# Optimal virtual subspace for quasi-atomic minimal basis orbitals

## Premises and notation

I want $M$ orbitals that lie as close as possible to $M$ given atomic orbitals, and whose span contains $N$ chosen eigenstates. I start from four premises.

1. The one-electron Hilbert space has finite dimension $D$, and $\hat H$ is a fixed Hermitian operator on it.
2. The kept states $\psi_1,\dots,\psi_N$ are orthonormal eigenvectors, $\hat H\psi_n=\varepsilon_n\psi_n$. I write $P=\sum_n|\psi_n\rangle\langle\psi_n|$ and $Q=1-P$.
3. The atomic orbitals $A_1,\dots,A_M$, which I call the parents, are linearly independent, with $N<M\le D$. They need not be orthogonal.
4. Closeness is measured by the sum of the squared distances between the new orbitals and their parents, with equal weights.

In an orthonormal basis I collect the parents as the columns of a $D\times M$ matrix $A$. Their overlap matrix $S_0=A^\dagger A$ is positive definite by premise 3, and I call its smallest eigenvalue $s_0$. The $N\times M$ matrix $B$ has entries $B_{na}=\langle\psi_n|A_a\rangle$, so that $A^\dagger PA=B^\dagger B$. Finally, $r=M-N$.

## Step 1. Reducing the problem to a trace

An $M$-dimensional space that contains the kept states is the orthogonal sum of their span and an $r$-dimensional virtual subspace in the range of $Q$. Let $R$ be the orthogonal projector on this virtual subspace. Then

$$R=QRQ,\qquad \operatorname{Tr}R=r,$$

and $\Pi=P+R$ projects on the whole $M$-dimensional space. For any vector $\phi$ in that space, Pythagoras' theorem gives

$$\|A_a-\phi\|^2=\|(1-\Pi)A_a\|^2+\|\Pi A_a-\phi\|^2 .$$

At fixed $R$ the orbital closest to $A_a$ is therefore its projection, $\tilde A_a=\Pi A_a$. I leave these projections unnormalised and define the total overlap and the loss as

$$\Omega=\sum_a\langle A_a|\tilde A_a\rangle,\qquad L=\sum_a\|A_a-\tilde A_a\|^2=\operatorname{Tr}S_0-\Omega. \tag{1}$$

The last equality uses $(1-\Pi)^2=1-\Pi$. Minimising $L$ is thus the same as maximising $\Omega$. For parents of unit norm, $\operatorname{Tr}S_0=M$.

Inserting $\Pi=P+R$ and $R=QRQ$, I obtain

$$\Omega=\operatorname{Tr}B^\dagger B+\operatorname{Tr}(RW),\qquad W=\sum_a Q|A_a\rangle\langle A_a|Q. \tag{2}$$

The first term does not depend on $R$. Since $P+Q=1$, I also have $\operatorname{Tr}S_0=\operatorname{Tr}B^\dagger B+\operatorname{Tr}W$, and (1) becomes

$$L=\operatorname{Tr}W-\operatorname{Tr}(RW). \tag{3}$$

## Step 2. Maximising the trace

The operator $W=(QA)(QA)^\dagger$ is Hermitian and positive semidefinite, and it maps the range of $Q$ into itself. That range therefore has an orthonormal basis of eigenvectors $w_k$, with eigenvalues $\lambda_1\ge\lambda_2\ge\dots\ge0$. I set $\lambda_k=0$ for $k>D-N$.

Define the weights $p_k=\langle w_k|R|w_k\rangle$. Because $R$ is an orthogonal projector of rank $r$ within the range of $Q$,

$$0\le p_k\le1,\qquad \sum_kp_k=r,\qquad \operatorname{Tr}(RW)=\sum_k\lambda_kp_k .$$

I subtract this trace from the sum of the $r$ largest eigenvalues and add the vanishing quantity $\lambda_r(\sum_kp_k-r)$. Regrouping gives

$$\sum_{k\le r}\lambda_k-\operatorname{Tr}(RW)=\sum_{k\le r}(\lambda_k-\lambda_r)(1-p_k)+\sum_{k>r}(\lambda_r-\lambda_k)\,p_k. \tag{4}$$

Each term on the right is a product of two non-negative factors. Hence $\operatorname{Tr}(RW)\le\sum_{k\le r}\lambda_k$, which is Ky Fan's maximum principle. The bound is reached when $p_k=1$ for $k\le r$ and $p_k=0$ otherwise. With (2) and (3), the optimum is

$$\boxed{R_\star=\sum_{k=1}^{M-N}|w_k\rangle\langle w_k|,\qquad L_{\min}=\sum_{k>M-N}\lambda_k} \tag{5}$$

and the largest total overlap is $\Omega_{\max}=\operatorname{Tr}B^\dagger B+\sum_{k\le r}\lambda_k$.

If $\lambda_r>\lambda_{r+1}$, the optimal subspace is unique. In that case the right side of (4) cannot vanish unless $p_k=\|Rw_k\|^2=0$ for every $k>r$. The virtual subspace then lies in the span of $w_1,\dots,w_r$, and it equals that span because the dimensions agree.

## Step 3. An equivalent matrix of order M

Reversing the two factors of $W$ gives the $M\times M$ matrix

$$G=(QA)^\dagger(QA)=S_0-B^\dagger B. \tag{6}$$

Let $v_k$ be orthonormal eigenvectors of $G$. If $Gv_k=\lambda v_k$, then $W(QAv_k)=QAGv_k=\lambda\,QAv_k$, and $\|QAv_k\|^2=\lambda$. Conversely, an eigenvector $w$ of $W$ with $\lambda>0$ yields the nonzero eigenvector $A^\dagger w$ of $G$ with the same eigenvalue. The positive eigenvalues of $W$ and $G$ therefore coincide, multiplicities included, and I can choose

$$w_k=\frac{QAv_k}{\sqrt{\lambda_k}}\qquad(\lambda_k>0). \tag{7}$$

These vectors are orthonormal, since $v_k^\dagger Gv_l=\lambda_k\delta_{kl}$.

I still have to show that (7) applies to all $r$ leading vectors. The matrix $B$ has $N$ rows and $M$ columns, so its null space has dimension at least $r$. On that null space, $x^\dagger Gx=x^\dagger S_0x\ge s_0\,x^\dagger x$. The Courant–Fischer max–min theorem for the Hermitian matrix $G$ then gives

$$\lambda_r\ge s_0>0. \tag{8}$$

Equations (6) and (7) thus build the optimal subspace from the parents and the kept states, without any other eigenvector of $\hat H$. Since $G$ has $M$ eigenvalues, at most $N$ of the discarded ones in (5) are nonzero.

## Step 4. Linear independence of the projected orbitals

Let $U$ be the $D\times M$ matrix with the orthonormal columns $\psi_1,\dots,\psi_N,w_1,\dots,w_r$. At the optimum $\Pi=UU^\dagger$, so the projected orbitals are the columns of

$$\tilde A=UT,\qquad T=U^\dagger A .$$

The first $N$ rows of the square matrix $T$ are those of $B$. By (7), the remaining rows are $w_k^\dagger A=v_k^\dagger G/\sqrt{\lambda_k}=\sqrt{\lambda_k}\,v_k^\dagger$. The overlap matrix of the projected orbitals is therefore

$$S=T^\dagger T=B^\dagger B+\sum_{k\le r}\lambda_kv_kv_k^\dagger=S_0-\sum_{k=r+1}^{M}\lambda_kv_kv_k^\dagger, \tag{9}$$

where the last form follows from (6) and the spectral decomposition of $G$.

Independence is a separate condition. If some combination of kept states is orthogonal to all parents, the rows of $B$ are dependent and $T$ is singular. To obtain a sufficient criterion I use (9), which implies $x^\dagger Sx\ge(s_0-\lambda_{r+1})\,x^\dagger x$. Thus $S$ is positive definite, and $T$ invertible, whenever

$$\lambda_{r+1}<s_0. \tag{10}$$

Together with (8), this inequality also gives $\lambda_r>\lambda_{r+1}$. One comparison therefore secures both independence and uniqueness.

## Step 5. The kept spectrum is reproduced

The tight-binding Hamiltonian is $H=\tilde A^\dagger\hat H\tilde A=T^\dagger(U^\dagger\hat HU)T$. Kept and virtual states are not coupled, because $\langle w_k|\hat H|\psi_n\rangle=\varepsilon_n\langle w_k|\psi_n\rangle=0$. Hence

$$H=T^\dagger\begin{pmatrix}\varepsilon&0\\0&K\end{pmatrix}T,\qquad \varepsilon=\operatorname{diag}(\varepsilon_1,\dots,\varepsilon_N),\qquad K_{kl}=\langle w_k|\hat H|w_l\rangle .$$

With $S=T^\dagger T$, the secular determinant factorises:

$$\det(H-ES)=\det S\;\prod_{n=1}^N(\varepsilon_n-E)\;\det(K-E). \tag{11}$$

For invertible $T$, the problem $Hx=ESx$ has every $\varepsilon_n$ as an exact eigenvalue, whatever the size of the loss. The corresponding eigenvector is $x_n=T^{-1}e_n$, with $e_n$ the $n$th unit column. It returns the kept state itself, since $\tilde Ax_n=Ue_n=\psi_n$.

The other $r$ roots are the eigenvalues of $K$, which are expectation values of $\hat H$ in the range of $Q$. If the kept states are the $N$ lowest, none of these roots lies below the next eigenvalue $\varepsilon_{N+1}$ of $\hat H$.

For a crystal with periodic boundary conditions, I take $M$ parents per cell, and $N$ kept bands and $r$ virtual states at each wave vector $\mathbf k$. Forming Bloch sums recombines the parents unitarily, which leaves $AA^\dagger$ and $W$ unchanged. The operators $P$, $R$, $W$ and $\hat H$ are block diagonal in $\mathbf k$, so (3) is a sum of independent terms. No step required parents of unit norm, and the argument applies to each block. If (10) holds at every $\mathbf k$, then $H(\mathbf k)$ and $S(\mathbf k)$ reproduce the $N$ bands. The loss per cell is the average over $\mathbf k$ of the sum of discarded eigenvalues.

## Illustration: the valence virtual space of a CH₄ model

I use a tetrahedral model with $D=16$, $M=8$ and $N=4$. All its parameters are assumed, so the results belong to the model.

The orthonormal basis has eight inner functions: $s,p_x,p_y,p_z$ on carbon and $h_1,\dots,h_4$ on the hydrogens. The bond directions $\mathbf n_j$ are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. Every inner function has one outer partner of the same symmetry. The nonzero matrix elements of $\hat H$ have these assumed values:

- The inner energies are $\epsilon_s$ = −14 eV, $\epsilon_p$ = −6 eV and $\epsilon_h$ = −5 eV.
- The bond couplings are $\langle s|\hat H|h_j\rangle=V_s$ and $\langle p_\mu|\hat H|h_j\rangle=V_p\,n_{j\mu}$, with $V_s$ = −4 eV and $V_p$ = −6 eV.
- The outer energies are $\epsilon'_C$ = 2 eV on carbon and $\epsilon'_H$ = 6 eV on hydrogen.
- Each inner function couples to its partner by $g_C$ = −2 eV on carbon and $g_H$ = −3 eV on hydrogen.

The parents are the four inner carbon functions and the four normalised hydrogen orbitals

$$\kappa\,h_j+\eta\,(s+\mathbf n_j\cdot\mathbf p),\qquad \kappa=\sqrt{1-2\eta^2},$$

with an assumed overlap parameter $\eta$ = 0.4.

I form the combinations $\tfrac12\sum_jh_j$ of symmetry $a_1$ and $\tfrac{\sqrt3}{2}\sum_jn_{j\mu}h_j$ of symmetry $t_2$, and likewise for the outer partners and the hydrogen parents. This transformation is orthogonal, because $\sum_j\mathbf n_j=0$ and $\sum_jn_{j\mu}n_{j\nu}=\tfrac43\delta_{\mu\nu}$, so it leaves $W$ unchanged. The problem splits into one $a_1$ block and three identical $t_2$ blocks. In the order inner C, inner H, outer C, outer H, each block reads

$$\hat H=\begin{pmatrix}\epsilon&V&g_C&0\\V&\epsilon_h&0&g_H\\g_C&0&\epsilon'_C&0\\0&g_H&0&\epsilon'_H\end{pmatrix},\qquad A=\begin{pmatrix}1&\sigma\\0&\kappa\\0&0\\0&0\end{pmatrix}.$$

Here $(\epsilon,V,\sigma)$ is $(\epsilon_s,\,2V_s,\,2\eta)$ for $a_1$ and $(\epsilon_p,\,2V_p/\sqrt3,\,2\eta/\sqrt3)$ for $t_2$. I keep the four lowest states, one from each block, which hold the eight valence electrons.

| Quantity | $a_1$ | $t_2$ (threefold) |
|---|---|---|
| Kept eigenvalue of $\hat H$ (eV) | -18.914 | -12.814 |
| Lowest unoccupied eigenvalue of $\hat H$ (eV) | -1.506 | -0.182 |
| Smaller eigenvalue of $S_0$ | 0.3442 | 0.4817 |
| Larger eigenvalue of $G$ | 0.3508 | 0.5536 |
| Smaller eigenvalue of $G$ | 0.0202 | 0.0260 |
| Lower root of $\det(H-ES)$ (eV) | -18.914 | -12.814 |
| Upper root of $\det(H-ES)$ (eV) | -0.363 | 1.363 |

The four leading eigenvalues of $G$ come one from each block, so the optimal virtual space has symmetry $a_1\oplus t_2$. Its vectors are antibonding, in that their inner carbon and inner hydrogen coefficients have opposite signs. The largest discarded eigenvalue, $\lambda_5$ = 0.0260, is below $s_0$ = 0.344. By (10), the subspace is unique and the eight projected orbitals are independent. The lower roots equal the kept energies, as (11) requires, and each upper root lies above the lowest unoccupied level of its block.

The curve of $s_0$ stays between those of $\lambda_4$ and $\lambda_5$ when I vary $\eta$ with $\hat H$ held fixed. The bound $\lambda_4\ge s_0$ is guaranteed by (8), whereas $\lambda_5<s_0$ shows that criterion (10) holds over the whole plotted range, and not only at $\eta$ = 0.4. As $\eta$ approaches $1/\sqrt2$, where the parents become linearly dependent, $s_0$ and $\lambda_5$ fall towards zero together while $\lambda_4$ remains finite.

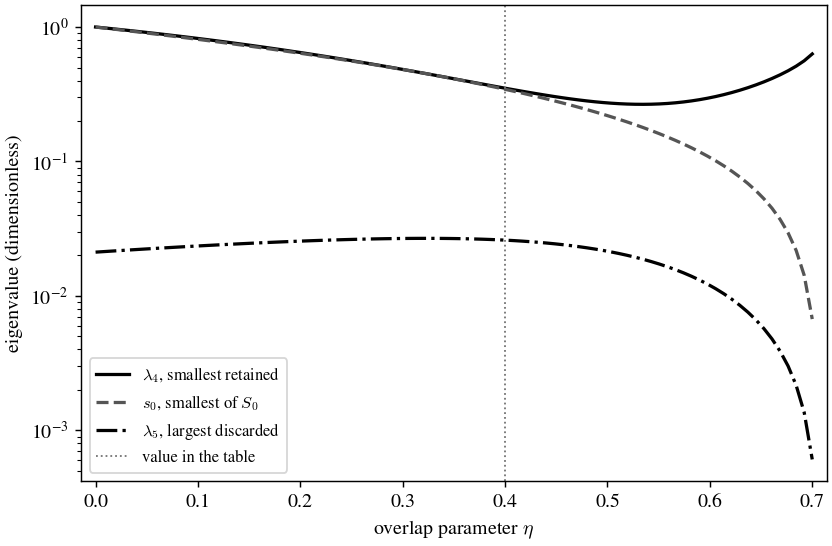

Summing the four discarded eigenvalues gives $L_{\min}$ = 0.0982, so that $\Omega_{\max}$ = 7.902 out of 8. If I instead span the virtual space with the four lowest unoccupied eigenstates of $\hat H$, equation (3) gives $L$ = 0.742, which is 7.6 times the minimum.